# Soret reduction of the transport-limited growth rate

## The problem

Hydrogen at a pressure $p$ = 10 kPa carries trimethylgallium, Ga(CH₃)₃, towards a GaAs wafer held at $T_s$ = 950 K. The gas above the wafer is modelled as a stagnant plane film of assumed thickness $\delta$ = 1 cm. The coordinate $y$ runs from the wafer, $y=0$, to the outer edge of the film, $y=\delta$. At that edge the temperature is $T_b$ = 400 K and the mole fraction of the precursor is $x_b$ = 0.0001.

The remaining data are assumed parameters, so the numerical results belong to this model of the gas and the solid.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D_{\rm ref}$ of the precursor in the carrier at $T_{\rm ref}$ = 300 K and $p_{\rm ref}$ = 100 kPa | 0.5 cm²/s |
| Exponent $b$ in $D\propto T^{1+b}/p$ and in the thermal conductivity $\kappa\propto T^{b}$ | 0.7 |
| Thermal diffusion factor $\alpha$, independent of temperature | 0.8 |
| Number density $n_{\rm Ga}$ of gallium sites in the grown layer | 2.2 × 10²² cm⁻³ |
| First-order surface rate constant $k_s$, for part 5 | 20 m/s |

The premises are these. The gas is an ideal-gas continuum at uniform pressure, in a steady state that depends on $y$ alone. No flow is imposed through the film, and no external force separates the species. The gas neither reacts nor absorbs radiation, and at each boundary it has the temperature of that boundary. The precursor is dilute, and its flux is calculated to first order in $x_b$. The arsenic source and the reaction products are dilute too and do not affect that flux. Arsenic is in excess, so each precursor molecule consumed adds one gallium atom to the layer. In parts 1 to 4 the wafer consumes the precursor fully, which means that its mole fraction at the surface is $x_s=0$.

1. Derive the flux $J$ of precursor to the wafer, and show that it is smaller than the flux $J_0$ without thermal diffusion.
2. Find both fluxes, their ratio and the two growth rates.
3. Find the composition profile, and divide the flux into diffusion and drift.
4. Find how the growth rate changes when the whole wafer is made 10 K hotter.
5. Replace full consumption by the finite rate constant $k_s$, and find the flux and the ratio again.

## Part 1. The flux

**On the flux law and its conventions.** Fluxes count molecules per unit area and time, and $c=p/k_BT$ is the total number density of the gas. For a binary mixture under the premises above, the flux of precursor along $+y$ is

$$N=xcv-cD\left[\frac{dx}{dy}+\alpha\,x(1-x)\,\frac{d\ln T}{dy}\right],$$

where $x$ is the mole fraction of the precursor and $v$ is the molar-average velocity. This equation defines $\alpha$ and fixes its sign. The thermal diffusion ratio is the product $k_T=\alpha x(1-x)$, so a constant $\alpha$ implies a $k_T$ that changes across the film together with $x$.

**On what diluteness removes.** With no imposed flow, $v$ arises from the surface reaction and is proportional to $x_b$. The term $xcv$ is then of second order in $x_b$, as is the term in $x^2$, and both drop out at first order. The flux towards the wafer, $J=-N$, becomes

$$J=cD\left(\frac{dx}{dy}+\alpha x\,\frac{d\ln T}{dy}\right)=cD\,\frac{dx}{dy}-cxu,\qquad u=-\alpha D\,\frac{d\ln T}{dy}.\tag{1}$$

Here $u$ is the thermal drift velocity along $+y$. For $\alpha>0$ it points towards colder gas, which in this problem is away from the wafer.

**On the choice of mole fraction as the variable.** The number density of the precursor is $n=cx$. Since $c\propto1/T$ at uniform pressure, $c\,dx/dy=dn/dy+n\,d\ln T/dy$, and (1) reads

$$J=D\left[\frac{dn}{dy}+(1+\alpha)\,n\,\frac{d\ln T}{dy}\right].\tag{2}$$

The law $J=D\,dn/dy$ therefore corresponds to $\alpha=-1$. The reference flux $J_0$ is defined by $\alpha=0$, for which the flux is driven by the gradient of $x$.

**On the integrating factor.** In a steady state without gas-phase reaction, $J$ is the same at each height. Write $\theta=T/T_b$ and $\theta_s=T_s/T_b$. For constant $\alpha$, the product rule and (1) give

$$\frac{d}{dy}\left(x\theta^{\alpha}\right)=\theta^{\alpha}\left(\frac{dx}{dy}+\alpha x\,\frac{d\ln T}{dy}\right)=J\,\frac{\theta^{\alpha}}{cD}.$$

Integration from the wafer to the height $y$ yields

$$x\theta^{\alpha}-x_s\theta_s^{\alpha}=J\int_0^{y}\frac{\theta^{\alpha}}{cD}\,dy'.\tag{3}$$

At the outer edge $x=x_b$ and $\theta=1$. With $x_s=0$ the flux is

$$J=\frac{x_b}{\Omega}=\frac{x_b\,T_b^{\alpha}}{\displaystyle\int_0^{\delta}\frac{T^{\alpha}}{cD}\,dy},\qquad \Omega\equiv\int_0^{\delta}\frac{\theta^{\alpha}}{cD}\,dy.\tag{4}$$

The product $cD$ has the unit cm⁻³ × cm² s⁻¹ = cm⁻¹ s⁻¹. The film resistance $\Omega$ thus has the unit cm² s, and $J$ has the unit cm⁻² s⁻¹.

**On why the ratio is below one.** Compare the two fluxes at the same $x_b$, the same $\delta$ and the same temperature field, and let $\Omega_0$ be the resistance for $\alpha=0$. Their ratio $R=J/J_0=\Omega_0/\Omega$ obeys

$$\frac1R=\frac{\int_0^{\delta}\theta^{\alpha}\,(cD)^{-1}\,dy}{\int_0^{\delta}(cD)^{-1}\,dy}.$$

The right side is an average of $\theta^\alpha$ with the positive weight $1/cD$. If the temperature falls away from the surface, then $1<\theta<\theta_s$ inside the film. For $\alpha>0$ the average lies between $1$ and $\theta_s^{\alpha}$, so

$$\left(\frac{T_b}{T_s}\right)^{\alpha}<R<1.\tag{5}$$

This argument uses neither the shape of the falling temperature profile nor the temperature dependence of $D$.

## Part 2. The numbers

**On the temperature profile.** The flux (4) already contains one factor $x_b$, so at first order its integral is evaluated with the temperature field of the pure carrier. Steady conduction without sources makes $\kappa\,dT/dy$ constant, and hence $\theta^b\,d\theta/dy$ is constant. Define

$$L(a)=\int_1^{\theta_s}\theta^{a}\,d\theta=\frac{\theta_s^{1+a}-1}{1+a},\qquad L(-1)=\ln\theta_s .$$

Integration across the film, from $\theta_s$ down to $1$, fixes the constant and the profile:

$$\theta^{b}\,\frac{d\theta}{dy}=-\frac{L(b)}{\delta},\qquad \theta^{1+b}=\theta_s^{1+b}-\left(\theta_s^{1+b}-1\right)\frac{y}{\delta}.\tag{6}$$

**On doing the integral over temperature.** Let $c_b$ and $D_b$ be the values at the outer edge. Then $c=c_b/\theta$ and $D=D_b\theta^{1+b}$, so $cD=c_bD_b\theta^{b}$. By (6), $dy=-\delta\,\theta^b\,d\theta/L(b)$. The powers $\theta^b$ cancel because the model gives $cD$ and $\kappa$ the same exponent:

$$\frac{dy}{cD}=-\frac{\delta}{c_bD_b\,L(b)}\,d\theta,\qquad \Omega=\frac{\delta}{c_bD_b}\,\frac{L(\alpha)}{L(b)}.\tag{7}$$

Let $J_{\rm iso}=x_bc_bD_b/\delta$ be the flux through a film held throughout at $T_b$. The results are

$$J=J_{\rm iso}\frac{L(b)}{L(\alpha)},\qquad J_0=J_{\rm iso}\frac{L(b)}{L(0)},\qquad R=\frac{(1+\alpha)(\theta_s-1)}{\theta_s^{1+\alpha}-1}.\tag{8}$$

The film thickness, the pressure, $D_{\rm ref}$, $x_b$ and $b$ have all cancelled from $R$. For $\alpha=1$ the ratio reduces to $2T_b/(T_s+T_b)$.

**On the substitution.** The properties at the outer edge are

$c_b$ = (10000 Pa)/(1.381 × 10⁻²³ J/K × 400 K) = 1.81 × 10²⁴ m⁻³ = 1.81 × 10¹⁸ cm⁻³,

$D_b=D_{\rm ref}\,(p_{\rm ref}/p)\,(T_b/T_{\rm ref})^{1+b}$ = 0.5 cm²/s × 10 × 1.63 = 8.15 cm²/s.

They give

$J_{\rm iso}$ = 0.0001 × 1.81 × 10¹⁸ cm⁻³ × 8.15 cm² s⁻¹ / (1 cm) = 1.48 × 10¹⁵ cm⁻² s⁻¹.

With $\theta_s$ = 2.375, the three dimensionless integrals are $L(0)$ = 1.375, $L(b)$ = 1.971 and $L(\alpha)$ = 2.080. Equation (8) then gives

$J_0$ = 1.43 × $J_{\rm iso}$ = 2.12 × 10¹⁵ cm⁻² s⁻¹,

$J$ = 0.948 × $J_{\rm iso}$ = 1.40 × 10¹⁵ cm⁻² s⁻¹.

Their ratio is $R$ = **0.661**, which lies between the bounds 0.501 and 1 set by (5).

**On turning a flux into a growth rate.** Each molecule consumed fills one gallium site and adds the volume $1/n_{\rm Ga}$ to the layer. The growth rate is therefore

$G=J/n_{\rm Ga}$ = (1.40 × 10¹⁵ cm⁻² s⁻¹)/(2.2 × 10²² cm⁻³) = 6.36 × 10⁻⁸ cm/s = **0.636 nm/s**.

Without thermal diffusion it is $G_0=J_0/n_{\rm Ga}$ = **0.962 nm/s**. Thermal diffusion lowers the rate by 33.9 %. Since $J$ is proportional to $x_b$, restoring the rate $G_0$ requires a mole fraction larger by the factor 1.51.

**On the cost of the wrong reference.** By (2), the law $J=D\,dn/dy$ amounts to setting $\alpha=-1$. It predicts the flux $J_0\,L(0)/L(-1)=J_0(\theta_s-1)/\ln\theta_s$, here 1.59 times $J_0$ and 2.40 times $J$.

## Part 3. The profile

**On the composition inside the film.** Inserting (7) into (3) with $x_s=0$, and dividing by the same equation at $y=\delta$, gives

$$\frac{x}{x_b}=\theta^{-\alpha}\,\frac{\theta_s^{1+\alpha}-\theta^{1+\alpha}}{\theta_s^{1+\alpha}-1},\tag{9}$$

with $\theta(y)$ from (6). For $\alpha=0$ this becomes $(\theta_s-\theta)/(\theta_s-1)$, which is linear in temperature.

**On the drift.** Equation (6) gives $d\ln T/dy=-L(b)/(\delta\,\theta^{1+b})$. The factor $\theta^{1+b}$ cancels against the one in $D$, so in this model the drift velocity is uniform:

$u=\alpha D_bL(b)/\delta$ = 0.8 × 8.15 cm² s⁻¹ × 1.971 / (1 cm) = 12.9 cm/s.

The outward drift flux and the inward diffusion flux, each divided by the net flux from (8), are

$$\frac{cxu}{J}=\frac{\alpha L(\alpha)}{\theta}\,\frac{x}{x_b},\qquad \frac{cD}{J}\frac{dx}{dy}=1+\frac{cxu}{J}.$$

| $y/\delta$ | $T$ (K) | $x/x_b$ for $\alpha=0$ | $x/x_b$ from (9) | Inward diffusion over $J$ | Outward drift over $J$ |
|---|---|---|---|---|---|
| 0 | 950 | 0 | 0 | 1 | 0 |
| 1/4 | 838 | 0.204 | 0.142 | 1.11 | 0.11 |
| 1/2 | 714 | 0.430 | 0.321 | 1.30 | 0.30 |
| 3/4 | 572 | 0.687 | 0.570 | 1.66 | 0.66 |
| 1 | 400 | 1 | 1 | 2.66 | 1.66 |

**On how a term that vanishes at the wafer lowers the flux there.** At $y=0$ the drift flux is zero because $x=0$, and ordinary diffusion carries the whole of $J$. The drift acts farther out, where there is precursor to carry: at the outer edge it exceeds the net flux. Diffusion has to make up for this outward flux, which uses part of the fixed difference $x_b$ across the film. The gradient left at the wafer is $J/(cD)_{y=0}$. Since $cD$ at the wafer does not depend on $\alpha$, that gradient is $R$ times its value without thermal diffusion.

## Part 4. A hotter wafer

**On the slope with temperature.** Hold $T_b$, $p$, $x_b$ and $\delta$ fixed, so that $J_{\rm iso}$ is fixed. Since $dL(a)/d\theta_s=\theta_s^{a}$, equation (8) gives

$$S\equiv\frac{d\ln G}{d\ln T_s}=\frac{\theta_s^{1+b}}{L(b)}-\frac{\theta_s^{1+\alpha}}{L(\alpha)}.\tag{10}$$

The substitution $\theta=\theta_sw$ shows that $L(a)/\theta_s^{1+a}=\int_{1/\theta_s}^{1}w^a\,dw$. This integral decreases as $a$ increases, because $w<1$ inside the interval. Its reciprocal increases with $a$, so $S$ has the sign of $b-\alpha$.

**On the two competing effects.** Heating the wafer raises $cD$ in the film as $\theta^b$, and it raises the Soret weight in (4) as $\theta^\alpha$. For $\alpha=b$ the two cancel at each height, and $J=J_{\rm iso}$ whatever the wafer temperature. The assumed values have $\alpha>b$, and (10) gives $S$ = −0.073, against $S$ = 0.48 for $\alpha=0$.

Evaluating (8) again at 960 K, the growth rate changes by **−0.077 %** with thermal diffusion and by **+0.50 %** without it. In this model thermal diffusion reverses the sign of the response to wafer temperature.

Does this reversal hold at other wafer temperatures too? The plot shows the growth rate from (8) against $T_s$ for three values of $\alpha$, with $T_b$ = 400 K and with $p$, $x_b$ and $\delta$ fixed. Without thermal diffusion the rate rises throughout, for $\alpha=b$ it stays at $J_{\rm iso}/n_{\rm Ga}$ = 0.671 nm/s, and for the assumed $\alpha$ = 0.8 it falls slowly, so the Soret reduction grows as the wafer gets hotter.

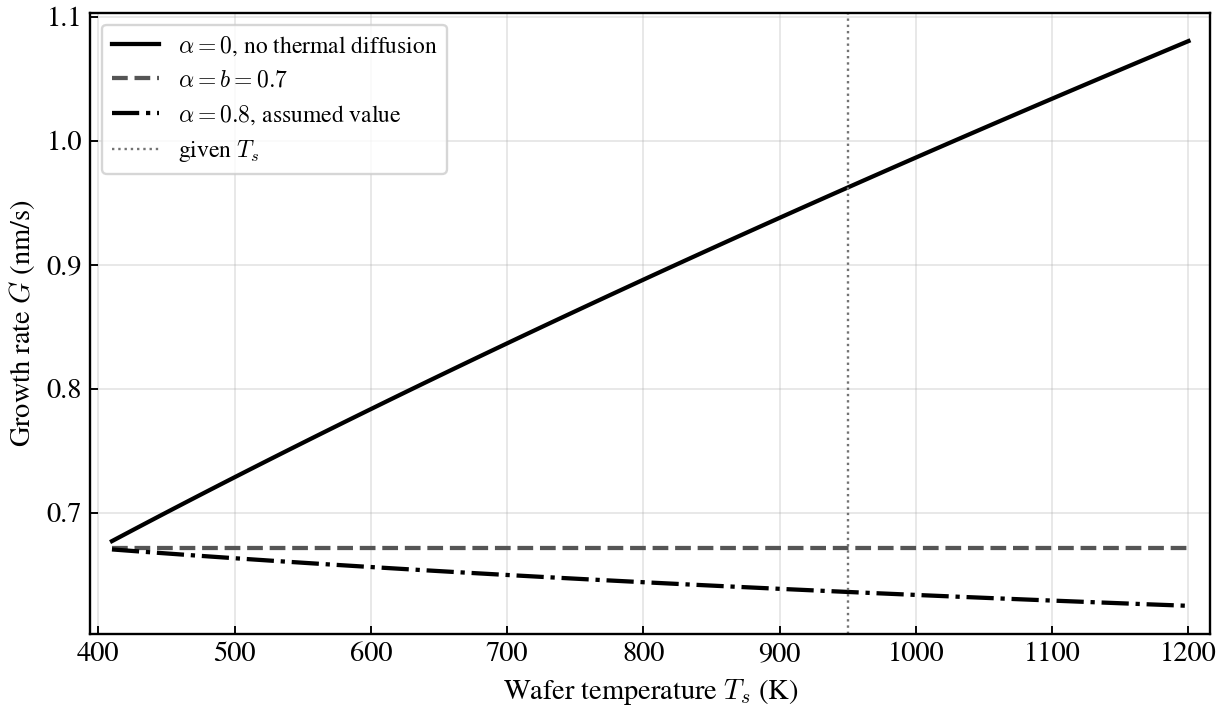

## Part 5. A finite surface rate

**On what full consumption requires.** Let the wafer consume precursor at the rate $J=k_sc_sx_s$ per unit area, where $c_s=c_b/\theta_s$ is the total number density at the surface. Equation (3) at $y=\delta$ reads $x_b-x_s\theta_s^\alpha=J\Omega$. Eliminating $x_s$ gives the flux $J_k$ at finite rate constant:

$$J_k=\frac{x_b}{\Omega+\theta_s^{\alpha}/(k_sc_s)}=\frac{x_b/\Omega}{1+\varepsilon},\qquad \varepsilon=\frac{\theta_s^{1+\alpha}D_b}{k_s\delta}\,\frac{L(b)}{L(\alpha)}.\tag{11}$$

The transport-limited flux (4) is the limit $\varepsilon\to0$. With the assumed rate constant,

$\varepsilon$ = 4.74 × 8.15 cm² s⁻¹ × 0.948 / (2000 cm s⁻¹ × 1 cm) = 0.0183.

The flux is $J_k$ = 1.37 × 10¹⁵ cm⁻² s⁻¹ and the growth rate is **0.625 nm/s**, which is 1.8 % below the value for full consumption.

**On the meaning of the lower bound.** Dividing (11) by its value for $\alpha=0$ gives

$$R_k=\frac{\Omega_0+1/(k_sc_s)}{\Omega+\theta_s^{\alpha}/(k_sc_s)}.$$

All four terms are positive, so $R_k$ lies between the ratios of the corresponding terms, $\Omega_0/\Omega=R$ and $\theta_s^{-\alpha}$. Here $R_k$ = **0.658**. As $k_s\to0$ the net flux vanishes, and (3) makes $x\theta^\alpha$ uniform across the film. The surface then sees the mole fraction $x_b(T_b/T_s)^\alpha$, and $R_k$ tends to the lower bound in (5), 0.501. For a first-order surface reaction, the fractional Soret reduction is thus larger under kinetic control than under transport control.